**Conventions for all comments.** An ion of mass $m$ and charge $+e$ travels along the axis $z$ of an ideal quadrupole of length $L$ and field radius $r_0$. The potential is $\phi=(U-V\cos\Omega t)(x^2-y^2)/r_0^2$, with $\Omega=2\pi f$ and $U,V>0$. Fringe fields, collisions and space charge are left out. $E$ is the axial kinetic energy inside the filter.

## Comment 1, on "the ion crosses $n$ cycles"

**Problem.** Bring the transverse motion to Mathieu form, show how a change of mass moves the working point, and count the RF cycles during transit.

**Solution.** The force along $x$ gives $m\ddot x=-2e(U-V\cos\Omega t)\,x/r_0^2$. With $\xi=\Omega t/2$ this becomes

$$x''+(a-2q\cos2\xi)\,x=0,\qquad a=\frac{8eU}{mr_0^2\Omega^2},\quad q=\frac{4eV}{mr_0^2\Omega^2}.$$

For $y$ both $a$ and $q$ change sign. Shifting $\xi$ by $\pi/2$ restores the sign of $q$, so both directions obey

$$u''+(A-2q\cos2\xi)\,u=0,\qquad A_x=a,\quad A_y=-a.$$

At fixed $U$ and $V$, both $a$ and $q$ vary as $1/m$, while $a/q=2U/V$ stays constant. All masses therefore lie on one straight line through the origin, the scan line. An ion heavier by the fraction $\delta$ sits at $q(1+\varepsilon)$ and $a(1+\varepsilon)$, with $\varepsilon=-\delta$ to first order.

The potential does not depend on $z$, so the axial speed $\sqrt{2E/m}$ is constant and

$$n=fL\sqrt{\frac{m}{2E}}.$$

One RF cycle advances $\xi$ by $\pi$.

## Comment 2, on "the exponent grows as the square root"

**Problem.** Show that the growth exponent per cycle rises as the square root of the distance from a stability edge, although the equation of motion depends smoothly on mass.

**Solution.** Let $M$ be the matrix that carries $(u,u')$ through one cycle. The equation has no damping term, so the Wronskian is constant and $\det M=1$. The eigenvalues of $M$ are then $\lambda$ and $1/\lambda$, and

$$T\equiv\tfrac12\operatorname{tr}M=\tfrac12\left(\lambda+\frac1\lambda\right).$$

For $|T|<1$ the eigenvalues lie on the unit circle and the motion is bounded. For $|T|>1$ they are real, and the larger has modulus $e^{\mu}$ with $\cosh\mu=|T|$. After $n$ cycles the growing component is multiplied in size by $e^{n\mu}$.

$T$ is a smooth function of $a$ and $q$. If it crosses the edge $|T|=1$ with a nonzero slope $C$, then at a small relative distance $s$ outside the edge $|T|=1+Cs$. Since $\cosh\mu-1=2\sinh^2(\mu/2)$,

$$2\sinh^2\frac{\mu}{2}=Cs\quad\Longrightarrow\quad \mu=\sqrt{2Cs}\quad\text{to leading order in } s.$$

The trace is linear in the detuning; the square root comes from the step from trace to eigenvalue.

## Comment 3, on "near the apex"

**Problem.** Locate the apex of the first stability region, and find the slopes of $T_x$ and $T_y$ along the scan line through it.

**Solution.** By the oscillation theorem for Hill's equation, the first stable interval of $A$ at fixed $q$ runs from the lowest value with a $\pi$-periodic solution ($T=1$) to the lowest value with a $\pi$-antiperiodic one ($T=-1$). Near the apex the $y$ motion meets the first edge and the $x$ motion the second.

*The $y$ edge.* Insert $u=\sum_k A_k\cos2k\xi$ with $A=-a$. The coefficients obey

$$-aA_0=qA_1,\qquad -(a+4)A_1=q(2A_0+A_2),\qquad -(a+16)A_2=q(A_1+A_3).$$

Dropping $A_3$ and eliminating the rest gives

$$q^2=\frac{a(4+a)(16+a)}{32+3a}.$$

*The $x$ edge.* Insert $u=\sum_k B_k\sin(2k+1)\xi$ with $A=a$. Three coefficients give

$$a=1-q-\cfrac{q^2}{9-a-\cfrac{q^2}{25-a}}.$$

The two curves meet at $a_*=$ 0.2370 and $q_*=$ 0.7060.

*The slopes.* The Whittaker–Hill formula, valid for $A\neq4r^2$ with integer $r$, gives the trace as

$$T=1-2\,\Delta(A,q)\,\sin^2\!\frac{\pi\sqrt A}{2}.$$

Here $\Delta$ is the determinant with ones on the diagonal and $q/(4r^2-A)$ at both neighbours of the diagonal in row $r$. For $A=-a$ the formula reads $T_y=1+2\Delta\sinh^2(\pi\sqrt a/2)$. Rows $-20\le r\le20$ are kept. A central difference in $\varepsilon$ with step $1/1000$ then yields

$$T_x=-1-C_x\varepsilon,\qquad T_y=1-C_y\varepsilon,$$

with $C_x=$ 2.66 and $C_y=$ 1.33.

Both slopes are positive. Lighter ions ($\varepsilon>0$) are therefore unstable in $x$, and heavier ions ($\varepsilon<0$) in $y$. Because $C_y<C_x$, the heavy side needs the larger detuning for the same growth.

The parameter $a$ is plotted against $q$ for the two stability edges and for the scan line through the apex, on which $a/q$ is fixed at 0.336. Motion is stable in both directions only below both edges, and the scan line touches this region at the apex alone. Towards smaller $q$ (heavier ions) it runs above the $y$ edge, and towards larger $q$ (lighter ions) above the $x$ edge.

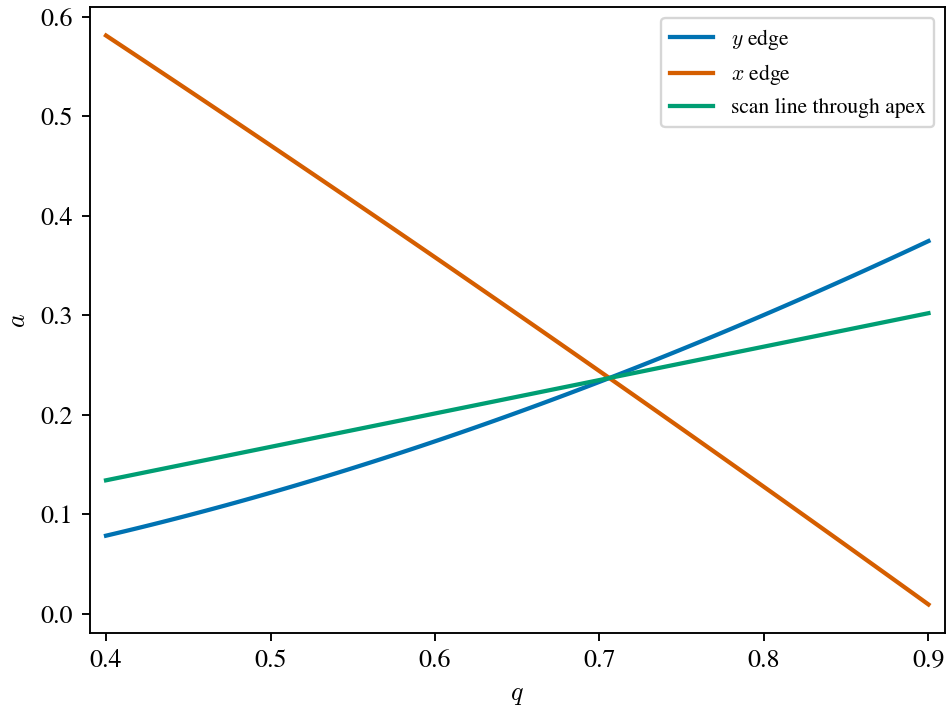

## Comment 4, on "hence $R\le n^2/K$"

**Problem.** Turn the exponent into a bound on $R=m/\Delta m$, and explain why it is an inequality.

**Solution.** A rejection criterion is needed, since an unstable ion leaves the aperture only after it has had time to grow. Count an ion as rejected once its growing component has been multiplied by a fixed factor $g$, that is, once $n\mu\ge\ln g$. Let $\Delta m$ be the full width of the mass interval that is not rejected.

With $\mu=\sqrt{2Cs}$, the criterion is met at the distance

$$s=\frac{(\ln g)^2}{2Cn^2}$$

outside an edge. The variation of $n$ across the peak changes this distance only at higher order in the detuning.

For a scan line through the apex or slightly below it, let $w\ge0$ be the relative width of the truly stable band. The two unstable margins add to it:

$$\frac1R=w+\frac{K}{n^2},\qquad K=\frac{(\ln g)^2}{2}\left(\frac1{C_x}+\frac1{C_y}\right).$$

Since $w\ge0$,

$$\boxed{R\le\frac{n^2}{K}=\frac{f^2L^2m}{2KE}}$$

to leading order in the detuning, with equality at the apex, where $w=0$. Raising $U/V$ towards the apex removes $w$ but leaves $K/n^2$ in place. The constant $K$ contains the rejection criterion, so a value of $K$ has a meaning only together with its $g$. At fixed $g$ the bound scales as $f^2L^2m/E$.

## Comment 5, on using the law

**Problem.** A secondary-ion mass spectrometer sends $^{11}$B$^+$ ions, of mass 11.009 amu, through a filter of length 200 mm at 2 MHz. The axial energy is 5 eV. Take an assumed rejection factor $g=$ 100. Find the resolution bound and the margins on both sides of the peak.

**Solution.** The transit takes 21.4 µs, which gives

$n=fL\sqrt{m/(2E)}=$ 42.7 cycles.

The assumed factor and the slopes of Comment 3 give $K=$ 11.9. The model's bound is therefore

$R\le n^2/K=$ 153,

which corresponds to a width $\Delta m\ge$ 0.0720 amu.

With the scan line through the apex, the width divides as follows.

| Side of the peak | Unstable direction | Margin $s\,m$ in amu |
|---|---|---|
| lighter ions | $x$ | 0.0241 |
| heavier ions | $y$ | 0.0479 |

The square-root law can be checked at these margins without linearising. Inserting $\varepsilon=s_x$ and $\varepsilon=-s_y$ into the determinant formula and using $\cosh\mu=|T|$ gives $n\mu=$ 4.61 on the light side and 4.59 on the heavy side. The criterion asks for $\ln g=$ 4.61, and both values agree with it within 2 percent.

The scaling then follows for this filter. Doubling $E$ halves the bound, because the ion spends fewer cycles in the field. Doubling $f$ or $L$ multiplies it by four. If $f$ is doubled for the same ion at fixed $r_0$, both $U$ and $V$ must rise by a factor of four to keep $a$ and $q$ at the apex.